\section*{Question: how long a throw fills the bottom centre of a via?}

I want to sputter Cu from a disc target of diameter $D=250\,\mathrm{mm}$ into round vias of aspect ratio $A=3$ (depth over width). The target faces the wafer at a distance $L=400\,\mathrm{mm}$, and the vias sit on the target axis. The gas is so thin that I want to ignore scattering. Does the centre of the via bottom receive as much film as the open surface beside the via? If not, what fraction does it receive, and what throw would make the two equal?

\section*{Answer}

The bottom-centre coverage is
\begin{equation}
C=\min\left[1,\ \frac{1/4+L^2/D^2}{1/4+A^2}\right],
\label{eq:result}
\end{equation}
and it is complete if and only if $A\le L/D$. The derivation compares two fluxes: that of the whole target on the open surface, and that of the part of the target which the bottom centre can see.

\subsection*{Premises}

\begin{enumerate}
\item The target is a flat disc, parallel to the wafer, and every part of it emits $J$ atoms per unit area and time.
\item Emission follows the cosine law: the rate per unit target area and unit solid angle is $(J/\pi)\cos\theta$, with $\theta$ measured from the target normal. The factor $1/\pi$ makes the integral over the hemisphere equal to $J$.
\item Atoms fly in straight lines and stick where they first land. There is no re-emission, resputtering or surface migration.
\item The via is a circular cylinder of width $w$ and depth $h=Aw$, with vertical walls and its axis on the target axis.
\item The via is small on the scale of the chamber: $w/L\to0$ at fixed $A$ and $L/D$.
\item Coverage $C$ is the initial growth rate at the bottom centre divided by that on the open surface next to the via. The film has the same atomic density at both places, and it is still too thin to change the shape of the via.
\end{enumerate}

Both surfaces are horizontal, so by premise 6 the ratio of growth rates is the ratio of the atomic fluxes through horizontal planes.

\subsection*{Step 1: flux from a concentric disc}

Take a horizontal receiving element $d\sigma$ on the axis, at a distance $H$ below the target plane. A target element $dS$ at radius $\rho$ lies at a distance $r=\sqrt{\rho^2+H^2}$ from it. Because the two planes are parallel, the emission angle equals the angle of incidence, and $\cos\theta=H/r$.

Seen from $dS$, the receiver subtends the solid angle $\cos\theta\,d\sigma/r^2$. The flux contributed by $dS$ is therefore
\begin{equation}
dF=\frac{J}{\pi}\cos\theta\,\frac{\cos\theta}{r^2}\,dS
=\frac{J}{\pi}\,\frac{H^2}{(\rho^2+H^2)^2}\,dS .
\label{eq:element}
\end{equation}
Let the target be visible out to a radius $a$. With rings $dS=2\pi\rho\,d\rho$ and the substitution $u=\rho^2+H^2$, $du=2\rho\,d\rho$,
\begin{equation}
F(a,H)=JH^2\int_{H^2}^{a^2+H^2}\frac{du}{u^2}
=JH^2\left(\frac{1}{H^2}-\frac{1}{a^2+H^2}\right)
=J\,\frac{a^2}{a^2+H^2}.
\label{eq:disc}
\end{equation}

\subsection*{Step 2: flux on the open surface}

A point on the flat surface sees the whole target. Let the reference point lie at a fixed multiple of $w$ from the axis, outside the mouth. Its distance from the axis vanishes as $w/L\to0$. The flux is a continuous function of that distance, since its integrand is continuous and bounded for $L>0$. The on-axis value is thus the limit, and (\ref{eq:disc}) with $a=D/2$ and $H=L$ gives
\begin{equation}
F_{\mathrm{f}}=J\,\frac{D^2/4}{D^2/4+L^2}=\frac{J/4}{1/4+L^2/D^2}.
\label{eq:field}
\end{equation}

\subsection*{Step 3: what the bottom centre sees}

The bottom centre lies at $H=L+h$ below the target. A straight line from it to a target point at radius $\rho$ moves away from the axis in proportion to height, so inside the via it is farthest from the axis at the mouth. There its radius is $\rho h/H$. The line is free if this does not exceed $w/2$:
\begin{equation}
\rho\le\frac{H}{h}\,\frac{w}{2}=\frac{H/A}{2}.
\label{eq:shadow}
\end{equation}
The visible part of the target is a concentric disc of radius
\begin{equation}
a=\frac{\min\left[D,\ H/A\right]}{2}.
\end{equation}

\subsection*{Step 4: flux at the bottom centre}

By premise 3 no atom reaches the bottom by way of the walls, so (\ref{eq:disc}) gives the whole flux. The function $a^2/(a^2+H^2)$ increases with $a$, because it equals $1/(1+H^2/a^2)$. Its value at the smaller radius is then the smaller of its two values:
\begin{equation}
F_{\mathrm{b}}=J\min\left[\frac{D^2/4}{D^2/4+H^2},\ \frac{1/4}{1/4+A^2}\right].
\label{eq:bottom}
\end{equation}
In the second entry $H$ has cancelled. In the first, $H=L+Aw\to L$ by premise 5.

\subsection*{Step 5: coverage and criterion}

Dividing the limit of (\ref{eq:bottom}) by (\ref{eq:field}) turns the first entry into 1 and the second into $(1/4+L^2/D^2)/(1/4+A^2)$. This is (\ref{eq:result}).

Coverage is complete when the second entry is at least 1:
\begin{equation}
\frac{1}{4}+\frac{L^2}{D^2}\ge\frac{1}{4}+A^2
\quad\Longleftrightarrow\quad
A\le\frac{L}{D},
\label{eq:criterion}
\end{equation}
where the last step uses that $A$ and $L/D$ are positive.

\subsection*{The same result in angles}

Seen from the wafer, the target fills a cone of half-angle $\alpha$ with $\tan\alpha=(D/2)/L$. The via admits to its bottom centre a cone of half-angle $\beta$ with $\tan\beta=(w/2)/h$. Since $\cos\theta\,dS/r^2$ is the solid angle $d\Omega$ of the target element seen from the receiver, (\ref{eq:element}) reads $dF=(J/\pi)\cos\theta\,d\Omega$. A cone of half-angle $\gamma$ then delivers
\begin{equation}
\frac{J}{\pi}\int_0^{\gamma}\cos\theta\;2\pi\sin\theta\,d\theta=J\sin^2\gamma ,
\end{equation}
and the coverage is $\min[1,\ \sin^2\beta/\sin^2\alpha]$. It is complete when the via's cone contains the target's cone, $\beta\ge\alpha$, which is again $A\le L/D$.

\subsection*{What a longer throw does}

For $L<AD$ the bottom flux is $(J/4)/(1/4+A^2)$, which does not contain $L$. In this range a longer throw raises the coverage by lowering the flux on the open surface, while the bottom centre fills at an unchanged rate. For $L>AD$ both fluxes equal (\ref{eq:field}) and fall together. The throw
\begin{equation}
L^{*}=AD
\label{eq:throw}
\end{equation}
is therefore the shortest one with complete bottom-centre coverage, and also the longest one that leaves the bottom rate undiminished.

The criterion concerns the centre of the bottom. At a point on the bottom's rim, the adjacent wall blocks every direction that leans outward. By the symmetry of the target about the axis, these directions carry half of the open-surface flux, so the coverage at the rim is at most $1/2$ for any throw.

\subsection*{Your numbers}

The cosine emission, the uniform erosion and the complete sticking of Cu are assumptions of the model, and no other property of copper enters. For $D=250\,\mathrm{mm}$ and $L=400\,\mathrm{mm}$,
\begin{equation}
\frac{L}{D}=1.60,
\end{equation}
which is less than $A=3$, so the coverage is incomplete. From (\ref{eq:result}),
\begin{equation}
C=\frac{2.81}{9.25}=0.304.
\end{equation}
By (\ref{eq:shadow}) with $H\to L$, the bottom centre sees the target out to a radius of $66.7\,\mathrm{mm}$, whereas the target's own radius is $125\,\mathrm{mm}$. That is a fraction $0.284$ of the target area. The coverage is larger than this fraction because, by (\ref{eq:element}), unit area near the target's centre contributes more flux than unit area near its edge.

Complete coverage at this target diameter needs the throw
\begin{equation}
L^{*}=AD=750\,\mathrm{mm}.
\end{equation}
Going from $L$ to $L^{*}$ lowers the open-surface rate from $0.0890\,J$ to $0.0270\,J$, the rate that the bottom centre has at both throws.

The plot below shows the fluxes on the open surface and at the bottom centre against the throw, for $D=250\,\mathrm{mm}$ and $A=3$. Up to $L^{*}$ the open-surface flux falls towards a constant bottom flux; beyond $L^{*}$ the two curves coincide and fall together.

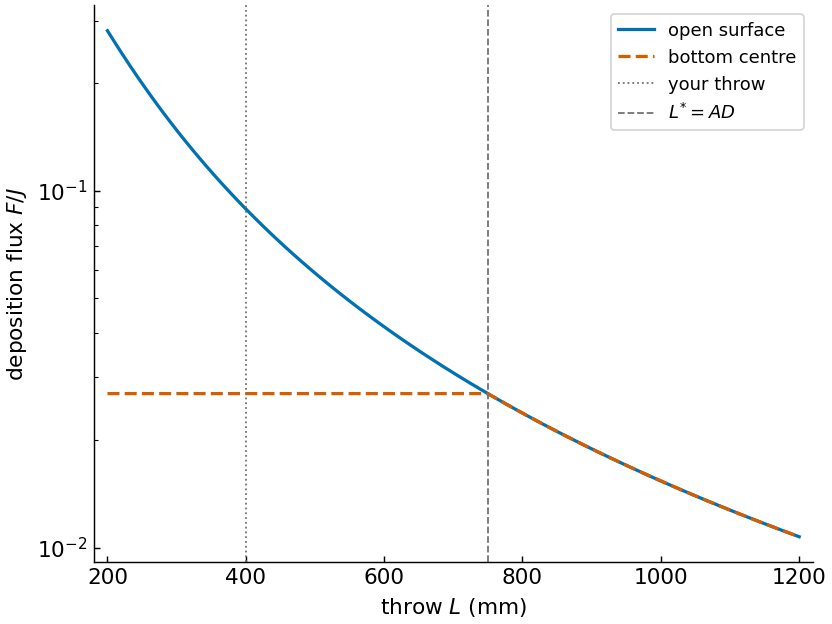

